# The flat-top assumption in the contact height of a line array

## 1. Model and conventions

A pad pressed onto an array of raised lines sags into the trenches between them. The **contact height** $h_c$ is the step height at which the sagging pad just reaches the trench floor. While the step is higher than $h_c$, the lines carry the whole load. The calculation of $h_c$ rests on five premises.

1. The lines are rigid, parallel and infinitely long, with vertical walls and a flat floor between them. The pitch is $L$ and the width is $2a=\rho L$, where $\rho$ is the raised density.
2. The pad is a smooth, isotropic, linearly elastic half-space in plane strain, with $E^*=E/(1-\nu^2)$ for Young's modulus $E$ and Poisson's ratio $\nu$. Surface slopes are small.
3. The contact has no friction and no adhesion, so the pressure obeys $p\ge 0$. Its average over a pitch is $P_0$.
4. The pad touches the whole top of every line.
5. The tops are flat.

We keep premises 1 to 4 throughout and examine premise 5.

Let $x$ run across the lines from the centre of one of them, so that its edges are at $x=\pm a$ and mid-trench is at $x=L/2$. All depths are counted downward from the **crest**, the point of the top at $x=0$. The top lies at the depth $f(x)$, an even function that is smooth inside the top and does not decrease from $f(0)=0$ to $f(a)=\delta$. We call $\delta$ the **crown**. Premise 5 says $f=0$.

The pad surface lies at the depth $d(x)$, the **sag**. The step height is the depth of the floor, again measured from the crest. Three abbreviations will recur:

$$h_0=\frac{2P_0L}{\pi E^*},\qquad s=\sin\frac{\pi\rho}{2},\qquad c=\cos\frac{\pi\rho}{2}.$$

## 2. The sag for a given pressure

By Flamant's solution, a line force $F$ per unit length pushes the surface of a half-space inward by $-(2F/\pi E^*)\ln|x|$, plus a constant. The pad lies above the lines, so its sag has the opposite sign. Each element of load at $x'$ is repeated at $x'+mL$ for every integer $m$, and the product formula of the sine turns the resulting sum of logarithms into the logarithm of a sine. As long as the floor carries no load,

$$d(x)=\frac{2}{\pi E^*}\int_{-a}^{a}p(x')\ln\left|\sin\frac{\pi(x-x')}{L}\right|dx'+\text{const}. \tag{1}$$

> **Predict.** Has equation (1) used the flatness of the tops?

It has not. It describes how the pad responds to a pressure, whatever shape produces that pressure. We can therefore simplify it before choosing a shape.

Write $A=\pi x/L$ and $B=\pi x'/L$. Because $p$ is even, the kernel may be replaced by its average over $x'$ and $-x'$. The identity

$$\sin(A-B)\sin(A+B)=(\sin A-\sin B)(\sin A+\sin B)$$

shows that $\ln|\sin(A-B)|$ and $\ln|\sin A-\sin B|$ have the same average. Introduce a new coordinate $y$ and a load density $q$ by

$$y=\frac{\sin(\pi x/L)}{s},\qquad p\,dx=P_0L\,q(y)\,dy .$$

The top becomes $|y|\le 1$, mid-trench becomes $y=1/s$, and the load condition becomes $\int_{-1}^{1}q\,dy=1$. Equation (1) now reads

$$d=h_0\int_{-1}^{1}q(y')\ln|y-y'|\,dy'+\text{const}. \tag{2}$$

> **Predict.** Could a rounded top move the point of first contact away from the middle of the trench?

It could not. In the trench $y>1\ge y'$, so $\ln|y-y'|$ increases with $y$ for every $y'$. Since $q\ge0$, the sag increases all the way from the edge to mid-trench. For every top that meets premises 1 to 4, therefore, $h_c=d(L/2)$.

## 3. Splitting the pressure into harmonics

Put $y=\cos\theta$ on the top, with $0\le\theta\le\pi$, and $y=\cosh\eta$ in the trench, with $\eta\ge0$. The kernel of (2) has the expansions

$$\ln|\cos\theta-\cos\theta'|=-\ln2-2\sum_{n\ge1}\frac{\cos n\theta\,\cos n\theta'}{n},$$

$$\ln(\cosh\eta-\cos\theta')=\eta-\ln2-2\sum_{n\ge1}\frac{e^{-n\eta}\cos n\theta'}{n}.$$

The first follows by writing the difference of cosines as a product of sines and using the Fourier series $\ln|2\sin(\varphi/2)|=-\sum_{n\ge1}\cos(n\varphi)/n$. The second follows from $2(\cosh\eta-\cos\theta')=e^{\eta}\,|1-e^{-\eta+i\theta'}|^2$ and the power series of the logarithm.

Expand the load in the same cosines:

$$q\,|dy|=\frac1\pi\Big(1+\sum_n b_n\cos n\theta\Big)d\theta .$$

In this sum and in those over $b_n$ and $f_n$ below, $n=2,4,6,\dots$, because the pressure is even. The leading 1 carries the whole load, and the terms $b_n$ redistribute it. In terms of $x$ the pressure is

$$p(x)=\frac{P_0\cos(\pi x/L)}{\sqrt{s^2-\sin^2(\pi x/L)}}\Big(1+\sum_n b_n\cos n\theta\Big). \tag{3}$$

Insert the expansions in (2) and use the orthogonality of the cosines. With the same constant $C$ in both regions,

$$d=C-h_0\sum_n\frac{b_n}{n}\cos n\theta\qquad\text{on the top}, \tag{4}$$

$$d=C+h_0\eta-h_0\sum_n\frac{b_n}{n}e^{-n\eta}\qquad\text{in the trench}. \tag{5}$$

At mid-trench $\eta$ has the value $\eta_c=\operatorname{arccosh}(1/s)$. Since $e^{\eta_c}=(1+c)/s$, it is convenient to define

$$\tau=e^{-\eta_c}=\tan\frac{\pi\rho}{4},\qquad \tau^2=\frac{1-c}{1+c}.$$

## 4. Where flatness enters

> **Predict.** The coefficients $b_n$ are still free. Which condition fixes them, and what does it give for a flat top?

Premise 4 fixes them: on the top the pad follows the line, so $d=f$. **This is the one step at which premise 5 enters.** With $f=0$, equation (4) requires $C=0$ and $b_n=0$ for every $n$. Equation (5) reduces to $d=h_0\eta$, and at mid-trench

$$h_c^{\rm flat}=h_0\eta_c=\frac{2P_0L}{\pi E^*}\operatorname{arccosh}\frac{1}{\sin(\pi\rho/2)}. \tag{6}$$

At low density $\tau\to\pi\rho/4$, so $h_c^{\rm flat}\to h_0\ln(4/\pi\rho)$. A bed of independent springs, of stiffness $\kappa$ per unit area, behaves differently. The pressure $P_0/\rho$ compresses the springs over the lines by $P_0/(\kappa\rho)$ and leaves those over the trenches uncompressed, so its contact height is $P_0/(\kappa\rho)$ and grows as $1/\rho$.

With all $b_n=0$, the pressure (3) equals $P_0/s$ at the crest and diverges at the edges as the inverse square root of the distance from them. Section 8 shows that this uneven pressure makes polishing destroy the flatness.

## 5. Dropping the assumption

> **Predict.** Round the tops so that the edges lie a depth $\delta$ below the crest. Does the contact height rise by $\delta$, rise by less than $\delta$, or fall?

Expand the shape of the top in the same way as the load:

$$f=f_0+\sum_n f_n\cos n\theta,$$

$$f_0=\frac1\pi\int_0^\pi f\,d\theta,\qquad f_n=\frac2\pi\int_0^\pi f\cos n\theta\,d\theta .$$

Setting $d=f$ in (4) and comparing terms gives

$$C=f_0,\qquad b_n=-\frac{n f_n}{h_0}. \tag{7}$$

Equation (5) then becomes $d=h_0\eta+f_0+\sum_n f_ne^{-n\eta}$. Each harmonic of the top continues into the trench and decays there, the higher ones faster. At mid-trench,

$$h_c=h_c^{\rm flat}+\Delta h,\qquad \Delta h=f_0+\sum_n f_n\tau^n . \tag{8}$$

The correction is linear in $f$. As long as premises 1 to 4 hold, this first correction is the whole correction, since we have discarded no higher power of $f$.

To find its sign, insert the integrals for $f_0$ and $f_n$ in (8) and sum the geometric series:

$$1+2\sum_{m\ge1}\tau^{2m}\cos2m\theta=\frac{1-\tau^4}{1-2\tau^2\cos2\theta+\tau^4}=\frac{c}{1-s^2\cos^2\theta}.$$

The last form follows from $\tau^2=(1-c)/(1+c)$. Returning from $\theta$ to $x$ by $s\cos\theta=\sin(\pi x/L)$, we obtain

$$\boxed{\Delta h=\int_{-a}^{a}w(x)f(x)\,dx,\qquad w(x)=\frac{c}{L\cos(\pi x/L)\sqrt{s^2-\sin^2(\pi x/L)}}.} \tag{9}$$

The weight $w$ is positive. Its integral is 1, because a constant $f$ in (8) gives $\Delta h=f_0$. Hence $\Delta h$ is a weighted mean of the depth of the top, with the weight increasing toward the edges, and

$$0\le\Delta h\le\delta .$$

The contact height rises, by no more than the crown. Three further consequences follow from (9).

- For a given shape, $\Delta h$ contains neither $P_0$ nor $E^*$.
- Formula (6) holds unchanged if the step is measured from the weighted mean level of the top instead of from the crest.
- If the step is measured at the wall, from the edge of the line to the floor, the contact value is $h_c-\delta$ and the correction is $\Delta h-\delta\le0$. The sign of the correction thus depends on the reference level, which here remains the crest.

## 6. A crown with a single harmonic

The simplest rounded top keeps just $f_0$ and $f_2$:

$$f=\delta\,y^2=\delta\,\frac{\sin^2(\pi x/L)}{s^2}=\frac\delta2\,(1+\cos2\theta).$$

It is parabolic near the crest.

> **Predict.** Read off $f_0$ and $f_2$ and use (8). What fraction of the crown appears in the contact height when the lines are far apart, and what fraction when the trenches are narrow?

Both coefficients equal $\delta/2$, so $\Delta h=\delta(1+\tau^2)/2$, or

$$h_c=h_0\operatorname{arccosh}\frac1s+\frac{\delta}{1+\cos(\pi\rho/2)}. \tag{10}$$

The fraction tends to $1/2$ as $\rho\to0$, where the harmonic dies out before it reaches mid-trench. It tends to 1 as $\rho\to1$, where mid-trench lies next to the edge and the pad there is at the depth of the edge.

> **Predict.** How deep can this crown be before the pad lifts off the edges?

By (7), $b_2=-\delta/h_0$, and the bracket in (3) is $1-(\delta/h_0)\cos2\theta$. The crown moves load from the edges toward the crest. The bracket is smallest at the edges, $\theta=0$ and $\theta=\pi$, where it equals $1-\delta/h_0$. A larger crown than $h_0$ would need a negative pressure there, which premise 3 forbids. Equation (10) therefore holds for

$$\delta\le h_0$$

at every density. At $\delta=h_0$ the divergence at the edges disappears and the pressure falls to zero there.

## 7. The size of the correction for a soft pad on copper lines

Take a pad with $E$ = 10 MPa on copper lines of pitch $L$ = 50 µm. Assume a Poisson's ratio $\nu$ = 0.5, a mean pressure $P_0$ = 20 kPa, a density $\rho$ = 0.5 and a single-harmonic crown $\delta$ = 10 nm. The lines are rigid by premise 1, so no elastic constant of copper enters, and the numbers below are those of this model.

> **Predict.** The lines are 25 µm wide, so the crown is less than a thousandth of their width. Is the relative change in $h_c$ equally small?

It is not, because the crown competes with the sag. From (10),

$$\frac{\Delta h}{h_c^{\rm flat}}=\frac{\delta}{h_0}\,\frac{1}{(1+c)\,\eta_c},$$

and $h_0$ is shorter than the pitch by the factor $2P_0/\pi E^*$.

Here $E^*$ = 13.3 MPa and $h_0$ = 47.7 nm, so the condition $\delta\le h_0$ is met. The flat-top formula gives 42.1 nm. The crown adds 5.86 nm, or **14 %**, and brings the contact height to 47.9 nm. The height of the wall at contact is 37.9 nm. A crown of 7.2 nm is enough to change $h_c$ by one tenth.

## 8. The crown that polishing produces

The assumed crown can be replaced by a derived one if we add a removal law. Take Preston's law: the top recedes at the local rate $k_PVp(x)$, with a constant coefficient $k_P$ and a constant sliding speed $V$. Let the pad stay in static equilibrium, let the walls stay in place, and let the step be high enough for the floor to remain untouched. Since $f$ is measured from the crest,

$$\frac{\partial f}{\partial t}=k_PV\,[\,p(x)-p(0)\,]. \tag{11}$$

On a flat top the pressure near the edges exceeds that at the crest, so a flat top does not stay flat.

> **Predict.** What pressure distribution lets a top wear down without changing its shape?

By (11) the pressure must be uniform, and the load condition makes it $P_0/\rho$. We now know the pressure and seek the shape, so (1) can be used directly. With $d(0)=0$,

$$d(x)=\frac{h_0}{2a}\int_{-a}^{a}\ln\left|\frac{\sin[\pi(x-x')/L]}{\sin(\pi x'/L)}\right|dx' . \tag{12}$$

On the top this is the steady worn shape $f_w(x)$. Its slope is

$$f_w'(x)=\frac{h_0}{2a}\ln\frac{\sin[\pi(a+x)/L]}{\sin[\pi(a-x)/L]},$$

which is positive for $0<x<a$. The worn top is therefore a crown of the kind defined in Section 1.

For its depth, put $x=a$ in (12). Substitute $a-x'=2a\xi$ in the integral of the numerator's logarithm and $|x'|=a\xi$ in that of the denominator's. The ratio of the sines becomes $\sin(\pi\rho\xi)/\sin(\pi\rho\xi/2)=2\cos(\pi\rho\xi/2)$. For the contact height put $x=L/2$, which turns the ratio into a cotangent. The results are

$$\delta_w=h_0\int_0^1\ln\Big(2\cos\frac{\pi\rho\xi}{2}\Big)d\xi,\qquad h_c^{w}=h_0\int_0^1\ln\cot\frac{\pi\rho\xi}{2}\,d\xi . \tag{13}$$

> **Predict.** Would a stiffer pad or a lower pressure change the relative correction $h_c^w/h_c^{\rm flat}-1$?

Neither would. Both heights are $h_0$ times a function of $\rho$, so the relative correction for the worn top is set by the density alone.

At $\rho=1/2$, integrating the Fourier series of the logarithms term by term gives Catalan's constant, $G=\sum_{m\ge0}(-1)^m/(2m+1)^2$ = 0.9160:

$$\delta_w=\frac{2G}{\pi}h_0,\qquad h_c^w=\frac{4G}{\pi}h_0,\qquad h_c^{\rm flat}=h_0\ln(1+\sqrt2).$$

In the setting of Section 7 the worn crown is 27.8 nm and the contact height is 55.7 nm. The correction is 13.6 nm, or **32 %** of the flat-top value. Inserting $f_w$ in the weighted mean (9) gives the same correction. A single-harmonic crown of the same depth would give the larger value 16.3 nm, so the shape matters as well as the depth.

The table repeats the calculation for two more assumed densities, with the same pad, pitch and pressure.

| $\rho$ | $h_c^{\rm flat}$ (nm) | $\Delta h$ for the 10 nm crown (nm) | $\delta_w$ (nm) | $h_c^w$ (nm) | $h_c^w/h_c^{\rm flat}-1$ (%) |
|---|---|---|---|---|---|
| 0.1 | 121 | 5.03 | 32.9 | 136 | 12 |
| 0.5 | 42.1 | 5.86 | 27.8 | 55.7 | 32 |
| 0.9 | 7.53 | 8.65 | 11.5 | 15.1 | 101 |

The relative correction is largest in the densest of the three arrays, where the flat-top sag is smallest.

How much does the shape of the top matter at other densities? The plot shows $h_c$ against $\rho$ for flat tops, for the single-harmonic crown with $\delta$ = 10 nm and for the worn shape, with $h_0$ held at 47.7 nm. Both rounded tops give a larger contact height than the flat one throughout, and as $\rho\to1$ the flat and worn heights fall to zero while that of the fixed crown tends to $\delta$.

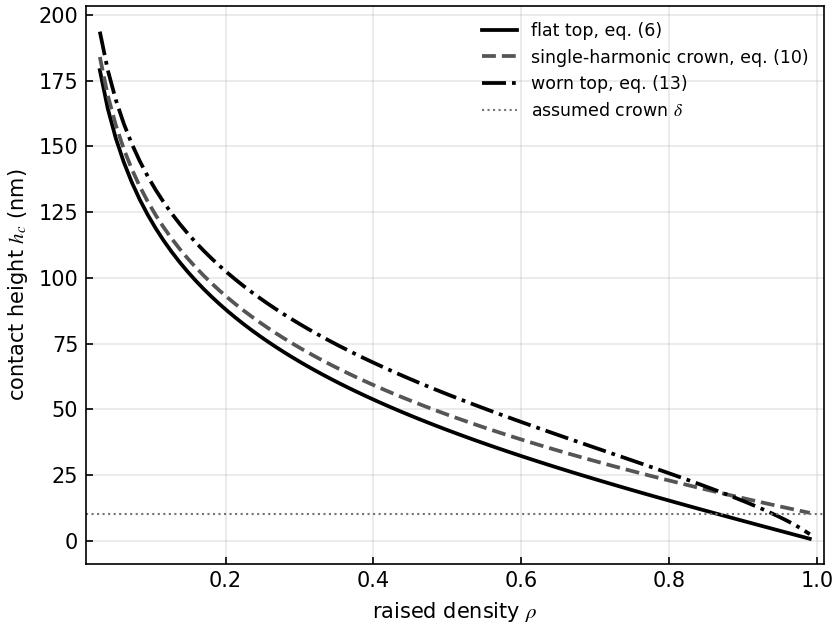

> **Predict.** Does the logarithmic growth at low density survive the rounding?

It does. For small $\rho$ the cotangent in (13) tends to $2/(\pi\rho\xi)$, and $-\int_0^1\ln\xi\,d\xi=1$. Hence

$$h_c^w\to h_0\Big(\ln\frac{2}{\pi\rho}+1\Big)=h_0\ln\frac{4}{\pi\rho}+(1-\ln2)\,h_0 .$$

The logarithm keeps its coefficient and acquires a constant offset, which is 14.7 nm in our setting.

## 9. How soon the worn shape is approached

> **Predict.** To round a flat top, must polishing remove a thickness comparable with the line width, or one comparable with $h_0$?

Suppose that premise 4 holds throughout the wear and that the floor stays untouched. Let $\tilde p$ be the departure from the steady pressure: it equals $p-P_0/\rho$ on the top and zero in the trench, and its integral is zero. Let $\tilde u$ be the upward displacement of the pad that it causes. The elastic energy of this departure, per pitch and per unit length of line, is

$$U=\tfrac12\int_{-a}^{a}\tilde p\,\tilde u\,dx .$$

On the top, $\tilde u=-(f-f_w)$ up to a constant. By (11), $\partial\tilde u/\partial t=-k_PV\tilde p$ up to a term independent of $x$, and such a term drops out when integrated against $\tilde p$. The kernel of (1) is symmetric, so the two terms in the time derivative of $U$ are equal, and

$$\frac{dU}{dt}=\int_{-a}^{a}\tilde p\,\frac{\partial\tilde u}{\partial t}\,dx=-k_PV\int_{-a}^{a}\tilde p^{\,2}\,dx .$$

The Fourier series of the logarithm in Section 3, inserted in (1), shows that a pressure $\cos(2\pi mx/L)$ causes the displacement $(L/\pi mE^*)\cos(2\pi mx/L)$ for $m=1,2,\dots$ This compliance is positive and is largest for $m=1$. Parseval's theorem then gives

$$0\le U\le\frac{L}{2\pi E^*}\int_{-a}^{a}\tilde p^{\,2}\,dx,\qquad\text{so}\qquad\frac{dU}{dt}\le-\frac{2\pi E^*k_PV}{L}\,U .$$

The mean thickness removed from a top is $z=k_PVP_0t/\rho$. In terms of $z$ the inequality is $dU/dz\le-4\rho U/h_0$, which contains neither $k_P$ nor $V$. Since $U$ is quadratic in the departure, $\sqrt U$ measures its amplitude, and

$$\sqrt{\frac{U(z)}{U(0)}}\le\exp\Big(-\frac{2\rho z}{h_0}\Big).$$

The amplitude falls by at least a factor $e$ for each thickness $h_0/2\rho$ removed, which is 47.7 nm in our setting. After an assumed removal of 200 nm from initially flat tops, it is at most 1.5 % of its initial value. In this model, lines that lose several times $h_0/2\rho$ before the pad reaches the floor thus approach, in this energy measure, the worn shape whose contact height is 55.7 nm, against 42.1 nm for flat tops.